# Saturated precursor vapour: where does $C_{\text{sat}}$ turn positive?

## Problem

A liquid precursor for a deposition chamber stands in a closed, heated vessel below its own vapour. I model the precursor as a van der Waals fluid,
$$P=\frac{RT}{V-b}-\frac{a}{V^2},$$
with molar volume $V$. The assumed parameters are a critical temperature $T_c$ of 600 K, a critical pressure $P_c$ of 3 MPa and a constant molar heat capacity $C_V$ of 50 J/(mol K). The model has no solid phase.

1. Derive the heat capacity $C_{\text{sat}}=T\,(dS/dT)_{\text{sat}}$ of the saturated vapour.
2. Find the temperature interval in which it is positive.
3. Evaluate it at 250 K, 420 K and 580 K, and decide at each temperature whether a slight reversible adiabatic expansion condenses the vapour.

All extensive quantities are molar. Subscripts g and l denote saturated vapour and liquid, and $L=T(S_g-S_l)$ is the heat of vaporization.

## Solution

### General relations

I start from $dS=(C_P/T)\,dT-V\alpha\,dP$, where $\alpha=(\partial V/\partial T)_P/V$. Along the saturation curve this gives
$$C_{\text{sat}}=C_P-TV\alpha\left(\frac{dP}{dT}\right)_{\text{sat}},\qquad \left(\frac{dP}{dT}\right)_{\text{sat}}=\frac{L}{T(V_g-V_l)}.$$

For a vapour with $PV_g=RT$ and $V_l\ll V_g$, I have $\alpha=1/T$ and hence $C_{\text{sat},g}\approx C_P-L/T$. This is negative when $L/T>C_P$.

Differentiating $S_g-S_l=L/T$ along the curve gives, without the ideal-vapour premises,
$$C_{\text{sat},g}-C_{\text{sat},l}=\frac{dL}{dT}-\frac{L}{T}.$$

### The van der Waals vapour

In the variables $T,V$ I have $dS=(C_V/T)\,dT+(\partial P/\partial T)_V\,dV$, with $(\partial P/\partial T)_V=R/(V-b)$. With $u=(V-b)/b$,
$$C_{\text{sat},g}=C_V+R\,\frac{d\ln u_g}{d\ln T}.$$

The entropy difference at fixed $T$ is $R\ln(u_g/u_l)$. I therefore set $u_g=Xe^{y}$ and $u_l=Xe^{-y}$, which makes $L=2yRT$.

Let $\theta=RbT/a$, $\pi=Pb^2/a$, $s=\sinh y$, $c=\cosh y$ and $D=(1+u_g)(1+u_l)=1+2Xc+X^2$. Equal pressures in the two phases require
$$\theta=\frac{2X^2(1+Xc)}{D^2}.$$

Equal chemical potentials require $P(V_g-V_l)=\int_{V_l}^{V_g}P\,dV$, or
$$\pi(u_g-u_l)=2y\theta-\frac{1}{1+u_l}+\frac{1}{1+u_g}.$$

Inserting for $\pi$ the mean of the two phase pressures,
$$\pi=\frac{\theta c}{X}-\frac{2(1+Xc)^2-D}{D^2},$$
and using $(1+Xc)^2-D=X^2s^2$, I get $\theta(sc-y)=2X^3s^3/D^2$. Dividing by the first condition leaves $(1+Xc)(sc-y)=Xs^3$, so
$$X=\frac{sc-y}{yc-s}.$$

As $y\to0$ the numerator tends to $2y^3/3$ and the denominator to $y^3/3$. Hence $X\to2$ and $\theta\to8/27$, which is the critical point. Thus $T=27\,\theta\,T_c/8$, and the whole coexistence curve is explicit in $y$.

With $q=d\ln X/dy$,
$$q=\frac{2s^2}{sc-y}-\frac{ys}{yc-s},$$
$$\frac{d\ln\theta}{dy}=2q+\frac{X(qc+s)}{1+Xc}-\frac{4X[q(c+X)+s]}{D},$$
and therefore
$$\boxed{C_{\text{sat},g}=C_V+R\,\frac{1+q}{d\ln\theta/dy}}$$

### The positive interval

Setting the boxed expression to zero gives two roots:

- $y=$ 1.03, at $T=$ 537 K
- $y=$ 3.21, at $T=$ 301 K

I check the signs at nine equally spaced $y$ between the roots, at nine between zero and the smaller root, and at six points in unit steps above the larger one. $C_{\text{sat},g}$ is positive at all the inner points and negative at all the outer ones. The slope $d\ln\theta/dy$ is negative at twenty points from $y=1/2$ to $y=10$ in steps of one half, so on this sampling a larger $y$ means a lower temperature.

The model's interval of positive $C_{\text{sat},g}$ thus runs from 301 K to 537 K, with its signs established on the sampled points.

### Values at the three temperatures

For each temperature I solve $\theta(y)=8T/(27T_c)$ for $y$. The pressure follows from $P=27P_c\,[\theta/u_g-1/(1+u_g)^2]$. The last column is the nearly ideal estimate $C_V+R-L/T$.

| $T$ (K) | $y$ | $P$ (MPa) | $L$ (kJ/mol) | $C_{\text{sat},g}$ (J/(mol K)) | Estimate (J/(mol K)) |
|---|---|---|---|---|---|
| 250 | 3.95 | 0.0217 | 16.4 | −9.47 | −7.34 |
| 420 | 2.01 | 0.601 | 14.0 | 8.67 | 24.9 |
| 580 | 0.558 | 2.62 | 5.38 | −27.6 | 49.0 |

The estimate has the right sign at the two lower temperatures and the wrong sign at the highest. Since $L/T=2yR$, it is linear in $y$ and vanishes at a single $y$. It cannot produce both ends of the interval; the second sign change requires the non-ideal terms.

Temperature $T$ is varied in the figure, which shows $C_{\text{sat},g}$ and its nearly ideal estimate at fixed $T_c=$ 600 K and $C_V=$ 50 J/(mol K). The van der Waals curve is positive between the two marked roots, at 301 K and 537 K, and falls steeply towards the critical point. The estimate stays close to it at low temperature but keeps rising and crosses zero only once.

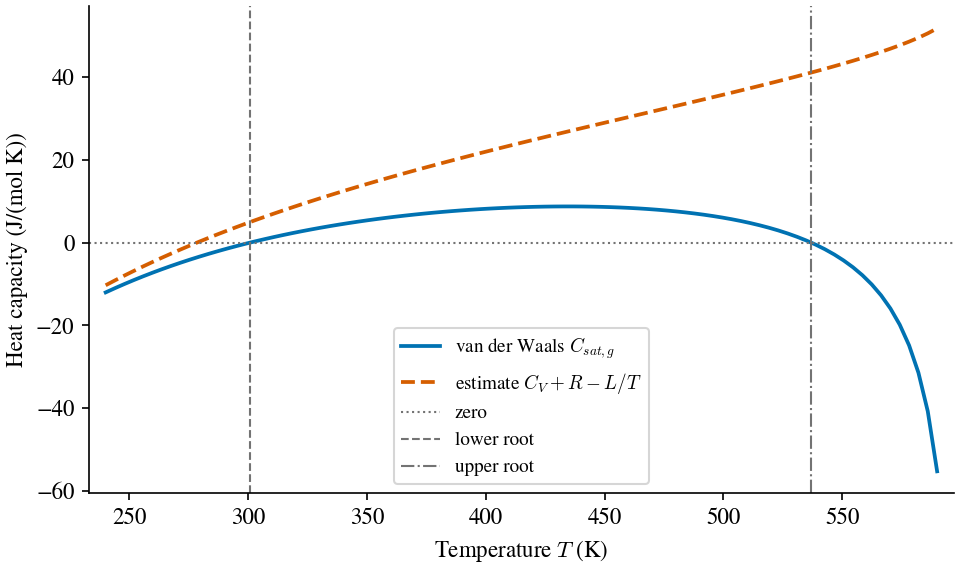

### Cross-check at the middle temperature

I repeat the calculation at 420 K with the first general formula. The critical conditions give $b=RT_c/(8P_c)=$ 208 cm³/mol and $a=27RT_cb/8$. Then:

- $V_g=$ 4870 cm³/mol and $V_l=$ 291 cm³/mol
- $(dP/dT)_{\text{sat}}=L/[T(V_g-V_l)]=$ 7.30 kPa/K
- $\alpha=-(\partial P/\partial T)_V/[V_g(\partial P/\partial V)_T]=$ 0.00366 K⁻¹
- $C_P=C_V+TV_g\alpha(\partial P/\partial T)_V=$ 63.3 J/(mol K)
- $TV_g\alpha(dP/dT)_{\text{sat}}=$ 54.7 J/(mol K)

The difference of the last two entries is 8.67 J/(mol K), in agreement with the table.

### Does expansion condense the vapour?

I lower the pressure slightly at constant entropy, starting from dry saturated vapour. The saturation temperature changes by $dT<0$, and the entropy of saturated vapour changes by $C_{\text{sat},g}\,dT/T$.

If $C_{\text{sat},g}<0$, saturated vapour at the new pressure has more entropy than my sample, so part of the sample must be liquid. To first order its mole fraction $w$ obeys $wL/T=C_{\text{sat},g}\,dT/T$, hence
$$w=\frac{C_{\text{sat},g}\,dT}{L}.$$

If $C_{\text{sat},g}>0$, the sample has more entropy than saturated vapour at that pressure, and it becomes superheated.

- **At 250 K:** the vapour condenses, with an initial liquid fraction of 5.77 × 10⁻⁴ per kelvin of cooling.
- **At 420 K:** the vapour becomes superheated and stays dry.
- **At 580 K:** the vapour condenses, with an initial liquid fraction of 0.00513 per kelvin of cooling.